\section*{Premises and conventions}

I consider electrons of mass $m$ and charge $-e$ on an arched magnetic field line above a flat target. The line leaves the target at one foot, passes over a top where the field is weakest, and returns to the target at a second foot. I write $s$ for the arc length along the line, measured from the top and counted positive in the direction of the field. The field strength on the line is $B(s)$, with its minimum $B_{\min}$ at $s=0$ and the same maximum $B_{\max}$ at both feet. The mirror ratio is
\begin{equation}
R=\frac{B_{\max}}{B_{\min}}>1 .
\label{ratio}
\end{equation}

My premises are these.
\begin{enumerate}
\item The magnetic field is static, the electric potential is uniform, and collisions are absent during the motion considered.
\item The electrons are nonrelativistic and their motion is described by leading-order guiding-centre theory. The magnetic moment
\begin{equation}
\mu=\frac{m v_\perp^2}{2B}
\label{moment}
\end{equation}
is conserved, and the velocity $v_\parallel=ds/dt$ along the field obeys
\begin{equation}
m\frac{dv_\parallel}{dt}=-\mu\frac{dB}{ds}.
\label{force}
\end{equation}
\item An electron is lost when its guiding centre reaches a foot. It is trapped when its guiding centre can never reach either foot.
\item At the instant of counting, the population at the top is isotropic: its velocity distribution $f(v)$ depends on the speed $v$ and not on direction.
\end{enumerate}

The pitch angle $\theta$ is the angle between the velocity and the field direction, so $0\le\theta\le\pi$, $v_\parallel=v\cos\theta$ and $v_\perp=v\sin\theta$. A subscript 0 marks its value at the top. The quantity I want is the trapped fraction $F$ of the electron number density at the top.

\section*{A field arch that meets the premises}

I first write down a field with the required shape, so that the two equal mirrors are more than a sketch. Let $x$ run across the arch, $y$ along it and $z$ upward from the target surface at $z=0$. For $|kx|<\pi/2$ I take
\begin{equation}
B_x=B_{\max}e^{-kz}\cos kx,\qquad
B_y=0,\qquad
B_z=-B_{\max}e^{-kz}\sin kx ,
\label{field}
\end{equation}
with a constant $k>0$. The divergence vanishes, because
\begin{equation}
\frac{\partial B_x}{\partial x}=-kB_{\max}e^{-kz}\sin kx=-\frac{\partial B_z}{\partial z}.
\end{equation}
The curl vanishes too. Nothing depends on $y$ and $B_y=0$, which leaves the $y$ component, and there
\begin{equation}
\frac{\partial B_x}{\partial z}=-kB_{\max}e^{-kz}\cos kx=\frac{\partial B_z}{\partial x}.
\end{equation}
The field is therefore a magnetostatic field of a current-free region.

A field line has the slope $dz/dx=B_z/B_x=-\tan kx$. Integrating from the top, at $x=0$ and $z=h$, I get
\begin{equation}
z=h+\frac{1}{k}\ln\cos kx .
\label{line}
\end{equation}
This is an arch that is symmetric about $x=0$. The field strength follows from the sum of the squared components:
\begin{equation}
B=B_{\max}e^{-kz}.
\label{height}
\end{equation}
It depends on height alone. Both feet lie at $z=0$ and have the strength $B_{\max}$, while the top has $B_{\min}=B_{\max}e^{-kh}$. Hence
\begin{equation}
R=e^{kh},\qquad x_{\rm foot}=\pm\frac{1}{k}\arccos\frac{1}{R},
\label{geometry}
\end{equation}
where the second relation comes from setting $z=0$ in (\ref{line}).

For the motion I need $B$ as a function of arc length. From the slope,
\begin{equation}
ds=\sqrt{1+\tan^2kx}\,dx=\frac{dx}{\cos kx},
\qquad
ks=\operatorname{arsinh}(\tan kx).
\end{equation}
Therefore $\cosh ks=\sqrt{1+\tan^2kx}=1/\cos kx$. Inserting (\ref{line}) into (\ref{height}) gives $B=B_{\min}/\cos kx$, and so
\begin{equation}
B(s)=B_{\min}\cosh ks .
\label{profile}
\end{equation}

One point needs care: the guiding centre also drifts across the field. With $\mathbf b=\mathbf B/B$, the curvature vector $\boldsymbol\kappa=(\mathbf b\cdot\nabla)\mathbf b$ and the charge $-e$, the drift without an electric field is
\begin{equation}
\mathbf v_{\rm d}=-\frac{m}{eB}\,\mathbf b\times
\left(\frac{v_\perp^2}{2}\frac{\nabla B}{B}+v_\parallel^2\boldsymbol\kappa\right).
\end{equation}
The vectors $\mathbf b$, $\nabla B$ and $\boldsymbol\kappa$ all lie in the $xz$ plane. Their cross products point along $y$. Since the field does not depend on $y$, the drift carries the guiding centre to another line with the same profile $B(s)$ and leaves $s$ unchanged. I can therefore treat the motion along the arch as motion in one coordinate.

\section*{The speed along the field}

I multiply (\ref{force}) by $v_\parallel=ds/dt$ and use the constancy of $\mu$:
\begin{equation}
\frac{d}{dt}\left(\frac{m v_\parallel^2}{2}+\mu B\right)
=v_\parallel\left(m\frac{dv_\parallel}{dt}+\mu\frac{dB}{ds}\right)=0 .
\end{equation}
By (\ref{moment}), $\mu B=mv_\perp^2/2$. The conserved quantity is thus the kinetic energy $mv^2/2$, and the speed $v$ is constant. The mirror exchanges parallel and perpendicular energy without changing their sum.

At the top the magnetic moment is $\mu=mv^2\sin^2\theta_0/(2B_{\min})$. Its conservation gives, anywhere on the line,
\begin{equation}
\sin^2\theta(s)=\frac{B(s)}{B_{\min}}\sin^2\theta_0 ,
\label{pitch}
\end{equation}
and with constant speed
\begin{equation}
v_\parallel^2=v^2\left[1-\frac{B(s)}{B_{\min}}\sin^2\theta_0\right].
\label{parallel}
\end{equation}
The speed is a common factor. Whether the bracket stays positive depends on direction and field ratio.

\section*{Which electrons are trapped}

At either foot, $B/B_{\min}=R$, and (\ref{parallel}) would require
\begin{equation}
v_\parallel^2=v^2\left(1-R\sin^2\theta_0\right).
\label{foot}
\end{equation}

Suppose first that $R\sin^2\theta_0>1$. The right side is negative, while the left side is the square of a real velocity. The guiding centre therefore cannot be at a foot at any time, and the electron is trapped.

Suppose next that $R\sin^2\theta_0<1$. Because $B(s)\le B_{\max}$ on the whole line, (\ref{parallel}) gives
\begin{equation}
|v_\parallel|\ge v\sqrt{1-R\sin^2\theta_0}>0 .
\end{equation}
The parallel velocity never vanishes, so it keeps its sign. If $s_{\rm f}$ is the arc length from top to foot, the electron arrives there within the time $s_{\rm f}/\bigl(v\sqrt{1-R\sin^2\theta_0}\bigr)$. It is lost through the foot toward which it was moving.

The two cases meet at the critical angle $\theta_{\rm c}$ between $0$ and $\pi/2$ defined by
\begin{equation}
\sin^2\theta_{\rm c}=\frac{1}{R}=\frac{B_{\min}}{B_{\max}} .
\label{cone}
\end{equation}
The lost directions form two cones of half-angle $\theta_{\rm c}$, one around $+\mathbf b$ and one around $-\mathbf b$. The trapped directions are
\begin{equation}
\theta_{\rm c}<\theta_0<\pi-\theta_{\rm c}.
\label{range}
\end{equation}
The borderline directions occupy zero solid angle and do not affect a count with the distribution $f(v)$.

\section*{How a trapped electron turns back}

The argument above shows confinement. For the arch (\ref{profile}) I can also follow the reversal. Setting $v_\parallel=0$ in (\ref{parallel}) gives the turning point
\begin{equation}
\cosh ks_{\rm t}=\frac{1}{\sin^2\theta_0}.
\label{turn}
\end{equation}
Take a trapped electron that starts at the top with $0<\cos\theta_0<1$. Between $s=0$ and $s_{\rm t}$ the function $1-\sin^2\theta_0\cosh ks$ is concave, since its second derivative is $-k^2\sin^2\theta_0\cosh ks<0$. It falls from $\cos^2\theta_0$ to zero, and a concave function lies on or above its chord:
\begin{equation}
1-\sin^2\theta_0\cosh ks\ \ge\ \cos^2\theta_0\left(1-\frac{s}{s_{\rm t}}\right).
\end{equation}
The time $t_{\rm t}$ to the turning point is therefore bounded by
\begin{equation}
t_{\rm t}=\int_0^{s_{\rm t}}\frac{ds}{|v_\parallel|}
\le\frac{1}{v\cos\theta_0}\int_0^{s_{\rm t}}\frac{ds}{\sqrt{1-s/s_{\rm t}}}
=\frac{2s_{\rm t}}{v\cos\theta_0}.
\end{equation}
The electron reaches $s_{\rm t}$ in a finite time. There (\ref{force}) gives
\begin{equation}
\frac{dv_\parallel}{dt}=-\frac{\mu kB_{\min}}{m}\sinh ks_{\rm t}<0 ,
\end{equation}
so $v_\parallel$ passes through zero and becomes negative. The profile is even in $s$, hence the same happens with opposite sign at $-s_{\rm t}$, and the electron bounces between the two points. An electron with $\theta_0=\pi/2$ has $s_{\rm t}=0$ and stays at the top, where $dB/ds=0$.

The turning height is also simple. Equating (\ref{height}) to $B_{\min}/\sin^2\theta_0$ yields
\begin{equation}
z_{\rm t}=h+\frac{2}{k}\ln\sin\theta_0 .
\label{zturn}
\end{equation}
This height lies above the target when $\sin^2\theta_0>e^{-kh}=1/R$, which is the trapping condition again.

\section*{Counting the isotropic population}

In spherical velocity coordinates about the field direction, the velocity element is $d^3v=v^2\sin\theta_0\,dv\,d\theta_0\,d\varphi$. The total density at the top is
\begin{equation}
n=\int_0^{2\pi}d\varphi\int_0^\pi\sin\theta_0\,d\theta_0\int_0^\infty f(v)v^2\,dv
=4\pi\int_0^\infty f(v)v^2\,dv .
\end{equation}
For the trapped density I restrict the angle to the range (\ref{range}):
\begin{equation}
n_{\rm t}=2\pi\int_{\theta_{\rm c}}^{\pi-\theta_{\rm c}}\sin\theta_0\,d\theta_0
\int_0^\infty f(v)v^2\,dv
=4\pi\cos\theta_{\rm c}\int_0^\infty f(v)v^2\,dv .
\end{equation}
The limits on $\theta_0$ do not contain $v$, so the integral over speed is the same in both expressions and cancels in the ratio. With (\ref{cone}) and $\cos\theta_{\rm c}>0$,
\begin{equation}
F=\frac{n_{\rm t}}{n}=\cos\theta_{\rm c}
=\sqrt{1-\frac{B_{\min}}{B_{\max}}} .
\label{result}
\end{equation}
This is the trapped fraction. For $R\to1$ it tends to zero, since a uniform field reflects nothing. For $R\to\infty$ it tends to one, since the loss cones close.

The cancellation happens at each speed separately. The trapped share of the kinetic energy density at the top is therefore also $F$, provided that the energy density is finite: the extra factor $mv^2/2$ enters numerator and denominator alike.

\section*{A second count in velocity components}

I want a check that does not use the solid angle. I take a Maxwellian with thermal speed $v_T=\sqrt{2k_{\rm B}T/m}$ and the scaled components $w=v_\perp/v_T$ and $q=v_\parallel/v_T$. The condition $R\sin^2\theta_0>1$ reads $Rw^2>w^2+q^2$, that is,
\begin{equation}
|q|<bw,\qquad b=\sqrt{R-1}.
\end{equation}
The normalised distributions of $w$ and $q$ are $2we^{-w^2}$ and $e^{-q^2}/\sqrt\pi$. Integrating over $q$ first produces an error function:
\begin{equation}
F=\int_0^\infty 2we^{-w^2}\operatorname{erf}(bw)\,dw .
\end{equation}
I integrate by parts with $2we^{-w^2}=-d(e^{-w^2})/dw$. The boundary term vanishes at both ends, and
\begin{equation}
F=\frac{2b}{\sqrt\pi}\int_0^\infty e^{-(1+b^2)w^2}\,dw
=\frac{b}{\sqrt{1+b^2}}=\sqrt{\frac{R-1}{R}} .
\end{equation}
This equals (\ref{result}).

\section*{Density is not flux}

The fraction $F$ counts electrons present in a small volume at the top. Counting electrons that cross the top plane in the direction $+\mathbf b$ gives another number, because each direction is then weighted by $v\cos\theta_0$. The lost share of these crossings is
\begin{equation}
\frac{\int_0^{\theta_{\rm c}}\sin\theta_0\cos\theta_0\,d\theta_0}
{\int_0^{\pi/2}\sin\theta_0\cos\theta_0\,d\theta_0}
=\sin^2\theta_{\rm c}=\frac{1}{R},
\label{flux}
\end{equation}
and the trapped share is $1-1/R=F^2$. Since $0<F<1$, the trapped share of crossings is smaller than the trapped share of density. Electrons in the loss cone move more directly along the field and are overrepresented in the flux.

The curve for the crossings lies below the curve for the density throughout, and both climb from near zero to near one when the trapped shares at the top are plotted against $R-1$ on a logarithmic axis. At $R=2$, where $R-1=1$, trapped electrons make up half of the crossings but a share of 0.707 of the density.

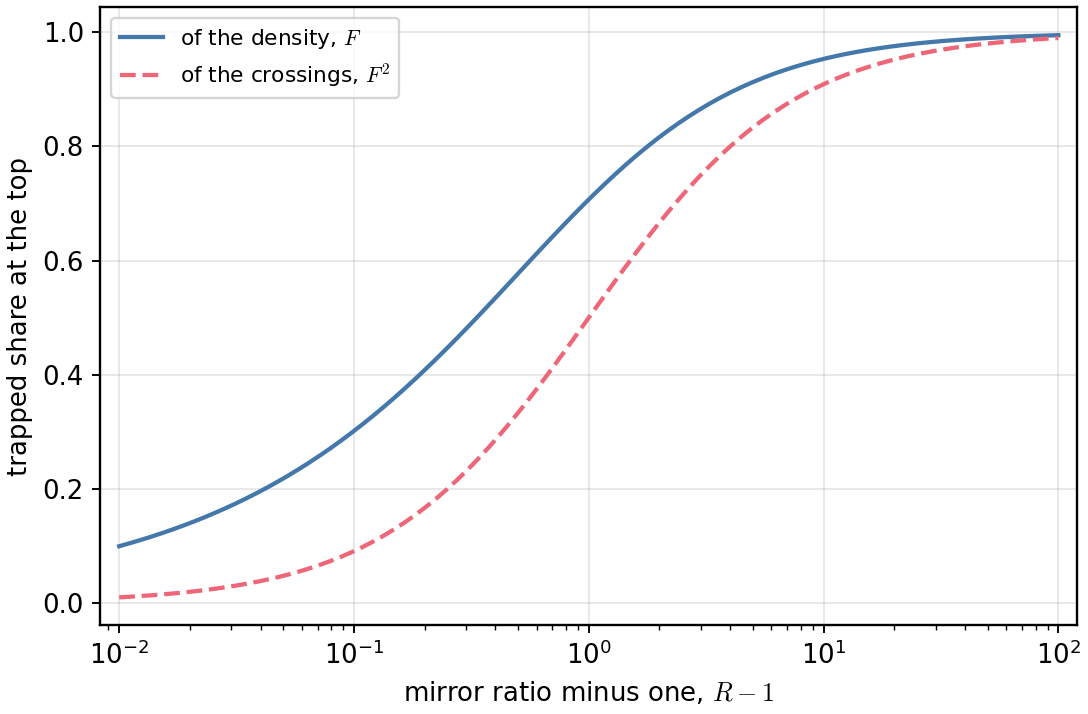

Flux conservation confirms (\ref{flux}). Suppose that a source keeps the population at the top isotropic and steady. A thin flux tube has a cross-section $A$ with $AB$ constant, so its area at the foot is $A_{\rm f}=A_0/R$. Differentiating $\sin^2\theta_{\rm f}=R\sin^2\theta_0$, which is (\ref{pitch}) at the foot, I find
\begin{equation}
A_0\sin\theta_0\cos\theta_0\,d\theta_0
=A_{\rm f}\sin\theta_{\rm f}\cos\theta_{\rm f}\,d\theta_{\rm f}.
\end{equation}
The speed is unchanged, so equal particle currents at both places require equal values of $f$. As $\theta_0$ runs from $0$ to $\theta_{\rm c}$, the foot angle $\theta_{\rm f}$ runs from $0$ to $\pi/2$. The arriving electrons thus fill the whole forward hemisphere about the field direction with the original $f(v)$. Their flux density at the foot equals the full one-way flux density at the top, and the smaller area $A_0/R$ supplies the factor $1/R$.

\section*{Isotropy at another height}

Had I assumed isotropy at another point of the same line, with field $B$, the angle there would be the one to count. By (\ref{pitch}), the condition $R\sin^2\theta_0>1$ becomes $\sin^2\theta>B/B_{\max}$, and the same angular integral gives
\begin{equation}
F(B)=\sqrt{1-\frac{B}{B_{\max}}} .
\end{equation}
In the arch (\ref{field}) this is $\sqrt{1-e^{-kz}}$. It decreases toward the target and vanishes at the feet. The location of the isotropic sample is therefore part of the statement: (\ref{result}) belongs to the field minimum.

\section*{Illustration: an arch over a titanium target}

I apply the result to a model magnetron arch over a titanium target with mirror ratio $R=3$. The target enters as the surface on which the feet stand, and no property of titanium appears in (\ref{result}). The critical angle and the trapped fraction are
\begin{equation}
\theta_{\rm c}=35.3^\circ,\qquad
F=\sqrt{1-\frac{1}{3}}=0.816.
\end{equation}
Of the isotropic electrons at the top, 81.6\% are trapped and 18.4\% are in the loss cones. Of the crossings of the top plane, 66.7\% belong to trapped electrons.

To give the orbits a scale, I assume an arch height $h$ of 10 mm, a field at the top of 20 mT and an electron energy of 10 eV. Then (\ref{geometry}) gives $1/k=h/\ln R$, which is 9.10 mm, and places the feet 11.2 mm to either side of the centre. The field at the feet is 60 mT. The largest gyroradius on the line is that of an electron with $\theta_0=\pi/2$ at the top, $r=mv/(eB_{\min})$, or 0.533 mm. From (\ref{height}), $|\nabla B|/B=k$, so the gyroradius divided by the gradient length is at most $kr=0.0586$. This is below one tenth, in keeping with the guiding-centre premise.

An electron with a pitch angle of 45$^\circ$ at the top has $R\sin^2\theta_0=1.50$. This exceeds one, and the electron turns back where the field is 40 mT, at a height of 3.69 mm by (\ref{zturn}). An electron with 30$^\circ$ has $R\sin^2\theta_0=0.750$. This is below one, and the electron reaches the target with its pitch angle widened to 60$^\circ$. For the isotropic population in this model arch, the trapped fraction at the field minimum is $F=0.816$.